# Radial uniformity under a uniformly injecting showerhead

Gas enters a gap through a showerhead at uniform velocity $v$ and feed concentration $c_0$. It flows outward over a wafer that consumes the reactant with first-order loss velocity $k$. If the gas is mixed across the gap, the steady concentration at every radius is

$$c_*=c_0\,\frac{v}{v+k}, \tag{1}$$

whatever the ratio $k/v$. Comments 1–6 derive and interpret this statement. Comments 7–10 remove the mixing premise: the radial uniformity survives, and the value changes.

### 1. At "gap", "injection" and "loss velocity": the premises

The wafer lies at $z=0$ and the showerhead at $z=h$, and both have radius $a$. The gas velocity is $\mathbf u=(u_r,u_z)$, and $c$ is the number of reactant molecules per volume.

- **P1.** The state is steady, axisymmetric and isothermal. The gas density, viscosity $\mu$ and reactant diffusivity $D$ are constant, so $\nabla\cdot\mathbf u=0$. The reactant is dilute, and its reaction is taken to leave the flow unchanged.
- **P2.** There is no gas-phase reaction. The reactant flux $\mathbf J=\mathbf u c-D\nabla c$ therefore obeys $\nabla\cdot\mathbf J=0$.
- **P3.** The showerhead is a continuous, inert, porous face. At $z=h$, $u_z=-v$ and $J_z=-vc_0$, with $v>0$ and $c_0>0$ independent of $r$.
- **P4.** At $z=0$, $u_z=0$ and $J_z=-kc$, with the same $k>0$ over the whole wafer.
- **P5.** The fields are bounded and smooth on the axis. At the rim the reactant leaves by flow alone: $\partial c/\partial r=0$ at $r=a$.

P3 prescribes the delivered flux, so $c_0$ is the concentration in the supply. Written out, the conditions on the two faces are

$$vc+D\frac{\partial c}{\partial z}=vc_0\quad(z=h),\qquad D\frac{\partial c}{\partial z}=kc\quad(z=0). \tag{2}$$

### 2. At "flows outward": the speed is fixed by continuity

Take a cylinder of radius $r$ that spans the gap. The volume entering through its top per unit time is $\pi r^2v$. At constant density the same volume leaves through its side, of area $2\pi rh$. The gap-averaged radial velocity is thus

$$\bar u(r)=\frac{vr}{2h}. \tag{3}$$

The volume flow past radius $r$ and the wafer area inside that radius both grow as $r^2$. Their ratio is $v$ at every radius.

### 3. At "the concentration": there are three

The gap average, the flow-weighted average and the value at the wafer are

$$\bar c=\frac1h\int_0^h c\,dz,\qquad c_b=\frac{1}{h\bar u}\int_0^h u_r c\,dz,\qquad c_w=c(r,0).$$

By P2, the reactant leaving through the side of the cylinder equals that injected minus that consumed. With (3),

$$\pi r^2v\,c_b-2\pi rhD\frac{d\bar c}{dr}=2\pi\int_0^r\left(vc_0-kc_w\right)r'\,dr'.$$

Differentiating and dividing by $2\pi r$ gives

$$\frac{v}{2r}\frac{d}{dr}\left(r^2c_b\right)-\frac{hD}{r}\frac{d}{dr}\left(r\frac{d\bar c}{dr}\right)=vc_0-kc_w. \tag{4}$$

Flow carries $c_b$, radial diffusion acts on $\bar c$, and the wafer responds to $c_w$. One equation cannot determine three functions, so we add two premises.

- **M.** The gas is mixed across the gap: $\bar c=c_b=c_w=c(r)$.
- **N.** The radial diffusion term is dropped.

Expanding the first derivative in (4) then leaves

$$\frac{vr}{2}\frac{dc}{dr}=v(c_0-c)-kc. \tag{5}$$

The term $-vc$ comes from the growth of the volume flow with radius. Injection adds carrier gas along with reactant, so it enriches the stream in proportion to $c_0-c$.

### 4. At "every radius": where the integration constant goes

The constant $c_*$ of (1) makes both sides of (5) vanish. To find the other solutions, put $c=c_*+\delta$. Then

$$\frac{vr}{2}\frac{d\delta}{dr}=-(v+k)\,\delta,$$

and separation of variables gives

$$c(r)=c_*+A\,r^{-2(1+k/v)}. \tag{6}$$

The exponent is negative, so any $A\ne0$ makes $c$ unbounded on the axis. P5 forces $A=0$, which proves (1). No inlet value can be prescribed at $r=0$: the gas at the centre is already as depleted as the gas at the rim.

The balance per unit wafer area reads

$$vc_0=vc_*+kc_*,$$

that is, injection equals net outflow plus consumption. The consumed fraction of the feed is $k/(v+k)$. No expansion in $k/v$ was made, so the profile is flat under strong depletion too.

### 5. At "flows outward" again: the rim gas is no older

Under M and N, gas moves outward at $dr/dt=vr/(2h)$. Gas injected at $r'$ reaches $r$ after a time

$$t=\frac{2h}{v}\ln\frac{r}{r'}.$$

Of the flow passing $r$, the fraction injected inside $r'$ is $(r'/r)^2=e^{-vt/h}$. This is the fraction older than $t$. The distribution of ages is therefore $(v/h)e^{-vt/h}$, which does not contain $r$.

A column of height $h$ loses reactant at the rate $k/h$ per molecule, so a fraction $e^{-kt/h}$ survives to age $t$. Averaging over ages,

$$\frac{c}{c_0}=\int_0^\infty\frac vh\,e^{-vt/h}\,e^{-kt/h}\,dt=\frac{v}{v+k}.$$

The concentration is the same everywhere because every radius receives the same mixture of ages.

### 6. At "uniform velocity": the condition is also necessary

Keep M and N, but let the injection velocity be $V(r)$. The volume flow past $r$ is $Q(r)=2\pi\int_0^rV r'\,dr'$. The balance on a ring is $d(Qc)/dr=2\pi r(Vc_0-kc)$, or

$$Q\frac{dc}{dr}=2\pi r\left[V(c_0-c)-kc\right]. \tag{7}$$

If $c$ is constant, with $0<c<c_0$, the bracket vanishes and $V=kc/(c_0-c)$ is constant too. For uniform $k$ and $c_0$, a flat profile thus requires uniform injection.

For contrast, feed the same total flow $Q=\pi a^2v$ on the axis, so that $c(0)=c_0$ and $V=0$ for $r>0$. Equation (7) integrates to

$$c(r)=c_0\exp\left(-\frac kv\,\frac{r^2}{a^2}\right). \tag{8}$$

The ratio $k/v$, which sets the level in (1), here sets the decay from centre to rim.

### 7. At "mixed across the gap": resolving the flow

By (2), a consuming wafer has a vertical concentration gradient above it, which M ignores. We now discard M and N and specify the flow.

- **P6.** The flow is creeping (inertia is dropped), has no slip on either face, and has the form $u_z=-vf(\zeta)$, with $\zeta=z/h$, out to the rim.

Continuity and regularity on the axis give $u_r=vrf'(\zeta)/(2h)$. For this field the Stokes equations for the pressure $p$ reduce to

$$\frac{\partial p}{\partial r}=\frac{\mu vr}{2h^3}f''',\qquad \frac{\partial p}{\partial z}=-\frac{\mu v}{h^2}f''.$$

The second expression is independent of $r$, so equality of the mixed derivatives of $p$ requires $f''''=0$. The boundary conditions are $f(0)=0$, $f(1)=1$ and $f'(0)=f'(1)=0$. The cubic that meets them is

$$f=3\zeta^2-2\zeta^3,\qquad u_r=\frac{3vr}{h}\,\zeta(1-\zeta)\ge0. \tag{9}$$

### 8. At "mixed across the gap" again: resolving the concentration

Neither $u_z$ nor the conditions (2) contain $r$, so we try $c=c(\zeta)$. Radial advection and radial diffusion then both vanish, and P5 is met. Define the Péclet and Damköhler numbers

$$\mathrm{Pe}=\frac{vh}{D},\qquad \mathrm{Da}=\frac{kh}{D}.$$

P2 and (2) become

$$c''+\mathrm{Pe}\,f\,c'=0,\qquad c'(0)=\mathrm{Da}\,c_w,\qquad c(1)+\frac{c'(1)}{\mathrm{Pe}}=c_0. \tag{10}$$

Let $\Phi(\zeta)=\int_0^\zeta f\,ds=\zeta^3-\zeta^4/2$, so that $\Phi(1)=1/2$. One integration from the wafer gives $c'=\mathrm{Da}\,c_w\,e^{-\mathrm{Pe}\,\Phi}$, and a second gives

$$c(\zeta)=c_w\left[1+\mathrm{Da}\int_0^\zeta e^{-\mathrm{Pe}\,\Phi(s)}\,ds\right]. \tag{11}$$

Inserting this in the showerhead condition, with $\mathrm{Da}/\mathrm{Pe}=k/v$, fixes the value at the wafer:

$$c_w=c_0\,\frac{v}{v+kG},\qquad G=e^{-\mathrm{Pe}/2}+\mathrm{Pe}\int_0^1e^{-\mathrm{Pe}\,\Phi}\,d\zeta. \tag{12}$$

### 9. At "every radius" again: the trial solution is the solution

Let $\varphi$ be the difference of two solutions, either of which may depend on $r$. Its flux $\mathbf J_\varphi=\mathbf u\varphi-D\nabla\varphi$ has zero divergence. Multiply that equation by $\varphi$ and integrate over the gap volume $\Omega$. The divergence theorem and $\nabla\cdot\mathbf u=0$ give

$$D\int_\Omega|\nabla\varphi|^2\,d\Omega+\oint\left(\varphi\,\mathbf J_\varphi\cdot\mathbf n-\tfrac12\varphi^2\,\mathbf u\cdot\mathbf n\right)dS=0,$$

where $\mathbf n$ is the outward normal. On the wafer, $\mathbf J_\varphi\cdot\mathbf n=k\varphi$ and $\mathbf u\cdot\mathbf n=0$. On the showerhead, $\mathbf J_\varphi\cdot\mathbf n=0$ and $\mathbf u\cdot\mathbf n=-v$. On the rim, $\mathbf J_\varphi\cdot\mathbf n=u_r\varphi$ and $\mathbf u\cdot\mathbf n=u_r$. Hence

$$D\int_\Omega|\nabla\varphi|^2\,d\Omega+k\int_{\rm wafer}\varphi^2\,dS+\frac v2\int_{\rm head}\varphi^2\,dS+\frac12\int_{\rm rim}u_r\varphi^2\,dS=0.$$

By (9) no term is negative, so each is zero. The first makes $\varphi$ constant, and the second makes that constant zero. Under P1–P6, the concentration is therefore independent of radius for all positive $\mathrm{Pe}$ and $\mathrm{Da}$. Premise N is not needed, since the solution has no radial gradient to drive diffusion.

### 10. At the value $c_0v/(v+k)$: which concentration it describes

Since $\Phi'=f$, we have $\mathrm{Pe}\int_0^1fe^{-\mathrm{Pe}\,\Phi}d\zeta=1-e^{-\mathrm{Pe}/2}$. This turns (12) into

$$G=1+\mathrm{Pe}\int_0^1(1-f)\,e^{-\mathrm{Pe}\,\Phi}\,d\zeta.$$

Inside the gap both $1-f$ and the exponential lie between 0 and 1, and $\int_0^1(1-f)\,d\zeta=1/2$. Thus $1<G<1+\mathrm{Pe}/2$. Dividing (1) by (12),

$$\frac{c_*}{c_w}=1+\frac{k}{v+k}(G-1),\qquad 1<\frac{c_*}{c_w}<1+\frac{\mathrm{Pe}}{2}. \tag{13}$$

Averaging (11) over the gap and exchanging the order of integration gives

$$\bar c=c_w(1+\mathrm{Da}\,H),\qquad H=\int_0^1(1-\zeta)\,e^{-\mathrm{Pe}\,\Phi}\,d\zeta<\frac12. \tag{14}$$

With no radial dependence, (4) reduces to $vc_b=vc_0-kc_w$, so

$$c_b=c_0\,\frac{v}{v+k_{\rm eff}},\qquad \frac1{k_{\rm eff}}=\frac1k+\frac{G-1}{v}. \tag{15}$$

The flow-weighted average keeps the form of (1), with a transport resistance in series with the surface resistance $1/k$. That added resistance is less than $h/(2D)$.

By (13)–(15), all three concentrations approach $c_*$ when $\mathrm{Pe}$ and $\mathrm{Da}$ both tend to zero, which is the limit that M describes. Small $\mathrm{Pe}$ suffices for $c_w$, at any $k$. It does not suffice for the gap average: as $k\to\infty$ at fixed $\mathrm{Pe}$, $c_*$ tends to zero while $\bar c$ tends to $c_0\,\mathrm{Pe}\,H/G$.

### 11. At "consumes the reactant": HF vapour on SiO₂

Consider a model wafer with a blanket oxide that etches at first order in HF through the overall reaction

$$\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O}.$$

Both products are taken to leave as vapour without changing $k$. The flux $kc_w$ counts HF molecules, and four are used per formula unit. With $n$ formula units per volume of oxide, the etch rate is

$$\mathcal R=\frac{kc_w}{4n}=\frac{c_0}{4n}\,\frac{vk}{v+kG}. \tag{16}$$

The mixed-gap rate follows by setting $G=1$.

Take a gap of 10 mm and an injection velocity of 2 cm/s. The feed is an ideal gas at $T=$ 330 K and $p=$ 2000 Pa, with an HF mole fraction $x$ of 1 % in an inert carrier. Then $c_0=xp/(k_BT)=$ 4.39 × 10¹⁵ cm⁻³, where $k_B$ is Boltzmann's constant.

The assumed model parameters are $k=$ 6 cm/s, $D=$ 10 cm²/s and $n=$ 2.2 × 10²² cm⁻³, and the results belong to this model. They give $\mathrm{Pe}=$ 0.20 and $\mathrm{Da}=$ 0.60. The integrals in (12) and (14) give $G=$ 1.099 and $H=$ 0.4935.

| Quantity, at every radius | Mixed gap | Resolved gap |
|---|---|---|
| $c_w/c_0$ | 0.2500 | 0.2327 |
| $\bar c/c_0$ | 0.2500 | 0.3016 |
| $c_b/c_0$ | 0.2500 | 0.3018 |
| Fraction of HF consumed | 0.750 | 0.698 |
| Etch rate (nm/s) | 0.748 | 0.697 |

The mixed-gap etch rate exceeds the resolved one by 7.4 %, within the bound of 10 % set by (13). The mixed-gap concentration falls short of the resolved gap average by 17 %.

If the same total flow were fed on the axis, (8) would give, under M and N, a rim etch rate of 5.0 % of the centre rate. With uniform injection, more than two thirds of the HF is consumed, and the model oxide recedes at 0.697 nm/s from centre to rim.

The plot below shows the etch rate against $r/a$ for the showerhead, from (16), and for the same total flow fed on the axis, from (8), with $k/v=$ 3.0 and $\mathrm{Pe}=$ 0.20. With the axial feed the rate falls from 2.99 nm/s at the centre to 0.149 nm/s at the rim. Both showerhead profiles are flat: resolving the gap only lowers the level, from 0.748 to 0.697 nm/s.

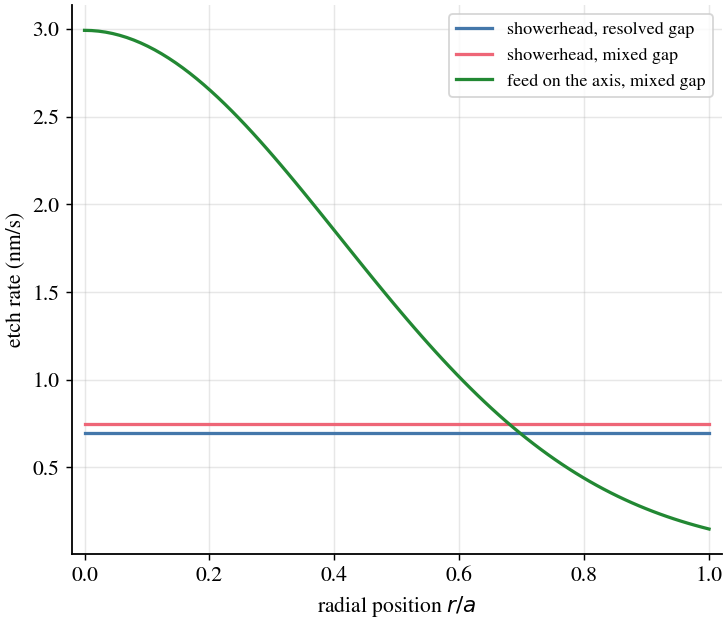

